## Acid quantum yield from indicator-dye absorbance

A nonionic imide sulfonate generator in a polymer film releases a sulfonic acid when it is photolysed. An indicator dye in the same film binds the acid and changes its absorbance. The **acid quantum yield** $\phi$ is the number of acid molecules formed per photon absorbed by the generator. The problems below obtain it from one absorbance change and one exposure dose.

**Conventions and premises**

- The film has thickness $d$ and is laterally uniform. Depth $z$ runs from the front surface, $z=0$, to the back, $z=d$. Exposure light and probe light arrive at normal incidence.
- Absorbances are decadic: an absorbance $A$ transmits the fraction $10^{-A}$ of the light that enters. Molar absorption coefficients $\varepsilon$ are decadic too.
- $E_0$ is the incident exposure energy per area, $\nu$ the exposure frequency and $R$ the power reflectance of the front surface at that frequency. Light reflected at the back is neglected.
- At the exposure wavelength the generator is the sole absorber, with absorbance $A$. Dye, polymer and photoproducts are transparent there.
- Acid forms solely from generator molecules that have themselves absorbed a photon. Each converted generator molecule yields one acid molecule, and no acid is lost before the reading.
- At the probe wavelength the dye alone changes its absorption. Reflection losses of the probe beam are the same before and after exposure.

### Problem 1. From absorbance change to acid per area

One dye molecule D binds one proton to give HD. Their molar absorption coefficients at the probe wavelength are $\varepsilon_{\rm D}$ and $\varepsilon_{\rm HD}$. All acid is bound to dye, and its concentration $c(z)$ may vary with depth. Find the amount of acid per area, $\Gamma$, from the change $\Delta A$ of the probe absorbance.

**Solution.** Let $c_{\rm D}$ be the total dye concentration, uniform in depth. Before exposure the probe transmittance is

$$T_1=t\,10^{-\varepsilon_{\rm D}c_{\rm D}d},$$

where $t$ collects reflection losses and constant background absorption. After exposure a concentration $c(z)$ of dye has changed from D to HD:

$$T_2=t\,10^{-\int_0^d[\varepsilon_{\rm D}(c_{\rm D}-c)+\varepsilon_{\rm HD}c]\,dz}.$$

The factor $t$ cancels in the difference of the two absorbances:

$$\Delta A=-\log_{10}T_2+\log_{10}T_1=\Delta\varepsilon\int_0^d c(z)\,dz,\qquad \Delta\varepsilon=\varepsilon_{\rm HD}-\varepsilon_{\rm D}.$$

The integral is the amount of acid per area, so

$$\Gamma=\frac{\Delta A}{\Delta\varepsilon}.$$

The depth profile drops out. If the probe wavelength lies where D absorbs more than HD, both $\Delta A$ and $\Delta\varepsilon$ are negative and $\Gamma$ remains positive.

With $\Delta\varepsilon$ in L/(mol cm), the quotient has the unit mol cm/L. Since one litre is $10^3$ cm³, the numerical value of $\Gamma$ in mol/cm² is

$$\Gamma=\frac{\Delta A}{10^3\,\Delta\varepsilon}.$$

### Problem 2. What excess and strong binding must achieve

The binding equilibrium has the constant $K=[{\rm HD}]/([{\rm H}][{\rm D}])$, where H denotes unbound acid. At some depth the total acid concentration is $c$ and the total dye concentration is $c_{\rm D}>c$. Find the unbound fraction $u=[{\rm H}]/c$ and the condition under which it vanishes.

**Solution.** Conservation of acid and dye gives

$$[{\rm HD}]=c(1-u),\qquad [{\rm D}]=c_{\rm D}-c(1-u).$$

Insertion into the equilibrium and division by $c$ yield

$$1-u=Ku\,[c_{\rm D}-c(1-u)].$$

Collecting powers of $u$,

$$Kc\,u^2+Bu-1=0,\qquad B=1+K(c_{\rm D}-c).$$

The positive root, written without a difference of nearly equal terms, is

$$u=\frac{2}{B+\sqrt{B^2+4Kc}}.$$

The square root exceeds $B$, hence

$$u<\frac{1}{1+K(c_{\rm D}-c)}.$$

The unbound fraction therefore tends to zero when $K(c_{\rm D}-c)\to\infty$. Both properties of the dye enter this product: its excess $c_{\rm D}-c$ and its binding constant $K$.

The fraction $u$ grows with $c$. To see this, keep $u$ fixed in the equilibrium condition and raise $c$: the right side falls. Because the right side minus the left side increases with $u$, a larger $u$ is needed to restore equality. The depth with the most acid thus has the largest unbound fraction, $u_{\rm m}$. Since the absorbance measures bound acid,

$$(1-u_{\rm m})\,\Gamma\le\frac{\Delta A}{\Delta\varepsilon}\le\Gamma .$$

For $u_{\rm m}\to0$ the result of Problem 1 is recovered.

### Problem 3. Photons absorbed by the generator

The conversion is so low that $A$ keeps its initial value during exposure. Find the number of photons absorbed per area, $N_{\rm abs}$.

**Solution.** Each photon carries the energy $h\nu$. The number of photons that enter the film per area is

$$F=\frac{(1-R)E_0}{h\nu}.$$

A uniform generator concentration gives the Napierian absorption coefficient $\kappa=A\ln10/d$. The photon fluence at depth $z$ is $Fe^{-\kappa z}$, and the number of photons absorbed per volume is its decrease with depth, $\kappa Fe^{-\kappa z}$. Integration over the film gives

$$N_{\rm abs}=F\int_0^d\kappa e^{-\kappa z}\,dz=F\left(1-e^{-\kappa d}\right)=\frac{(1-R)E_0}{h\nu}\left(1-10^{-A}\right).$$

The generator is the sole absorber, so all these photons count in the denominator of $\phi$.

### Problem 4. The quantum yield

Combine the preceding results into a formula for $\phi$. Find also the acid concentration at the front surface before any diffusion.

**Solution.** The number of acid molecules per area is $N_{\rm A}\Gamma$, with the Avogadro constant $N_{\rm A}$. By definition $\phi=N_{\rm A}\Gamma/N_{\rm abs}$, which gives

$$\phi=\frac{N_{\rm A}h\nu\,\Delta A}{\Delta\varepsilon\,E_0(1-R)(1-10^{-A})}$$

as an equation between quantities. For numerical values with $\Delta\varepsilon$ in L/(mol cm), $E_0$ in J/cm², $h\nu$ in J and $N_{\rm A}$ in 1/mol, the litre supplies the factor found in Problem 1:

$$\boxed{\phi=\frac{N_{\rm A}h\nu\,\Delta A}{10^3\,\Delta\varepsilon\,E_0(1-R)(1-10^{-A})}}$$

Two different absorbances appear. $\Delta A$ belongs to the dye at the probe wavelength and counts acid. $A$ belongs to the generator at the exposure wavelength and counts photons.

The local acid concentration is $\phi$ times the local density of absorbed photons, divided by $N_{\rm A}$:

$$c(z)=\frac{\phi F\kappa}{N_{\rm A}}e^{-\kappa z},\qquad c(0)=\frac{\phi F}{N_{\rm A}}\,\frac{A\ln10}{d}.$$

It is largest at the front surface. The value $c(0)$ is therefore the one to use in the binding test of Problem 2.

### Problem 5. The error from finite conversion

Drop the premise that $A$ stays constant. The converted fraction of generator, averaged over the film, is $X$. Generator is consumed solely by acid formation, and $R$ stays constant. Find the true yield $\phi$ and its relation to the value $\phi_0$ returned by the formula of Problem 4.

**Solution.** Let $a$ be the Napierian absorbance of the generator at the exposure wavelength, with the initial value $a_0=A\ln10$. If $N_{\rm P}$ generator molecules per area are present initially, each contributes $\sigma=a_0/N_{\rm P}$ to $a$. When a further $dF$ photons per area enter, $(1-e^{-a})\,dF$ are absorbed, whatever the depth profile of the remaining generator. The loss of generator lowers $a$ by

$$da=-\sigma\phi\,(1-e^{-a})\,dF.$$

With $s=\sigma\phi F$, separation of variables gives

$$s=\int_a^{a_0}\frac{da'}{1-e^{-a'}}=\ln\frac{e^{a_0}-1}{e^{a}-1}.$$

At the end of the exposure $a=a_0(1-X)$. Solving $s=\sigma\phi F$ for the yield,

$$\phi=\frac{N_{\rm P}}{a_0F}\,\ln\frac{e^{a_0}-1}{e^{a_0(1-X)}-1}.$$

The formula of Problem 4 divides the same number of acid molecules, $XN_{\rm P}$, by the photons that an unchanged film would absorb:

$$\phi_0=\frac{XN_{\rm P}}{F(1-e^{-a_0})}.$$

To compare the two at small $X$, expand $a$ in powers of $s$. From $da/ds=-(1-e^{-a})$ follows $d^2a/ds^2=e^{-a}(1-e^{-a})$, so

$$a_0X=a_0-a=(1-e^{-a_0})\left(s-\tfrac12e^{-a_0}s^2+\dots\right).$$

Because $\phi_0/\phi=a_0X/[s(1-e^{-a_0})]$, the ratio is $1-\tfrac12e^{-a_0}s+\dots$. To first order $s=a_0X/(1-e^{-a_0})$, hence

$$\frac{\phi_0}{\phi}=1-\frac{g}{2}X+O(X^2),\qquad g=\frac{a_0}{e^{a_0}-1}.$$

The formula underestimates the yield, since a film that bleaches absorbs fewer photons than are counted. For $a_0>0$ one has $e^{a_0}-1>a_0$, so $g<1$ and the leading relative error is below $X/2$.

The expansion of $\phi_0/\phi$ to first order in $X$ is plotted together with the full ratio, for the fixed initial absorbances $A$ = 0.05 and $A=1$. At small $X$ the two agree; at larger $X$ the full ratio falls below the straight line, so the first-order term understates the error. At equal conversion the ratio stays closer to 1 for the more strongly absorbing film.

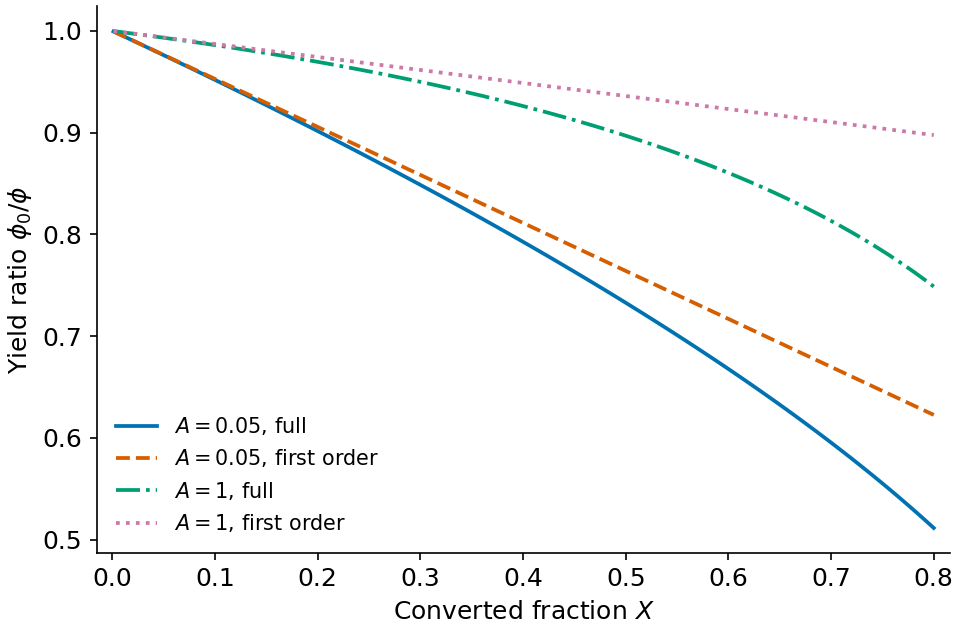

### Problem 6. Propagation of uncertainties

The quantities $\Delta A$, $\Delta\varepsilon$, $E_0$, $R$ and $A$ have small, independent standard uncertainties, denoted by $\delta$. Find the relative standard uncertainty of the yield from Problem 4 to first order.

**Solution.** Take the logarithm of the formula and differentiate. The quantities $\Delta A$, $\Delta\varepsilon$ and $E_0$ enter as simple factors, so their relative uncertainties carry over unchanged. For the reflectance, $\partial\ln\phi/\partial R=1/(1-R)$. For the generator absorbance,

$$A\frac{\partial\ln\phi}{\partial A}=-\frac{A\ln10\;10^{-A}}{1-10^{-A}}=-\frac{a_0}{e^{a_0}-1}=-g.$$

This is the same factor $g$ as in Problem 5. Independent contributions add in squares:

$$\left(\frac{\delta\phi}{\phi}\right)^2=\left(\frac{\delta\Delta A}{\Delta A}\right)^2+\left(\frac{\delta\Delta\varepsilon}{\Delta\varepsilon}\right)^2+\left(\frac{\delta E_0}{E_0}\right)^2+\left(\frac{\delta R}{1-R}\right)^2+\left(g\frac{\delta A}{A}\right)^2.$$

As $A\to0$, $g\to1$: a relative error in the absorbance of a thin film then passes in full to the yield. As $A\to\infty$, $g\to0$, because the film absorbs all light that enters.

### Problem 7. An imide sulfonate film exposed at 254 nm

A model film with a nonionic imide sulfonate generator and an indicator dye is exposed at the vacuum wavelength 254 nm. The table lists the exercise data and the assumed parameters of the model. Determine the acid quantum yield and test the premises of excess dye, strong binding and low conversion.

| Quantity | Value | Status |
|---|---|---|
| Incident dose $E_0$ | 10 mJ/cm² | given |
| Film thickness $d$ | 500 nm | given |
| Generator concentration $c_{\rm P}$ | 0.2 mol/L | given |
| Dye concentration $c_{\rm D}$ | 0.05 mol/L | given |
| Generator absorbance $A$ at exposure wavelength | 0.05 | given |
| Dye absorbance change $\Delta A$ at probe wavelength | 0.020 | given |
| Front reflectance $R$ | 0.05 | assumed |
| Dye coefficient change $\Delta\varepsilon$ | 5 × 10⁴ L/(mol cm) | assumed |
| Binding constant $K$ | 10⁵ L/mol | assumed |

The assumed standard uncertainties are 0.0005 for $\Delta A$, 0.001 for $A$, 0.01 for $R$, and 3 % and 3 % of the respective values for $E_0$ and $\Delta\varepsilon$.

**Solution.**

*Acid.* Problem 1 gives $\Gamma=\Delta A/\Delta\varepsilon$ = 4.00 × 10⁻¹⁰ mol/cm², which corresponds to 2.41 × 10¹⁴ acid molecules per cm².

*Photons.* The photon energy is $h\nu=hc_0/\lambda$ = 7.82 × 10⁻¹⁹ J, with the vacuum speed of light $c_0$. After reflection at the front, 1.21 × 10¹⁶ photons per cm² enter the film. The generator absorbs the fraction $1-10^{-A}$ = 0.109 of them, so $N_{\rm abs}$ = 1.32 × 10¹⁵ per cm².

*Yield.* The quotient of acid molecules and absorbed photons is

$\phi_0$ = 0.182.

*Binding.* With this yield, Problem 4 predicts the front-surface acid concentration $c(0)$ = 0.00847 mol/L, which is below the dye concentration. Problem 2 then gives the unbound fraction $u_{\rm m}$ = 2.41 × 10⁻⁴. Dividing $\phi_0$ by $1-u_{\rm m}$ would raise the yield by 4.4 × 10⁻⁵.

*Conversion.* The film initially holds $c_{\rm P}d$ = 1.00 × 10⁻⁸ mol/cm² of generator. The converted fraction is $X=\Gamma/(c_{\rm P}d)$ = 4 %. With $a_0$ = 0.115 and $g$ = 0.944, the first-order relative error $gX/2$ is 1.9 %. The full expression of Problem 5 gives

$\phi$ = 0.186.

*Uncertainty.* Problem 6 gives $\delta\phi/\phi$ = 5.4 %, or $\delta\phi$ = 0.010. The shift caused by finite conversion is smaller than this standard uncertainty, and the shift caused by unbound acid is smaller still. For the stated model parameters, the low-conversion result is therefore

**$\phi$ = 0.182 ± 0.010 acid molecules per absorbed photon.**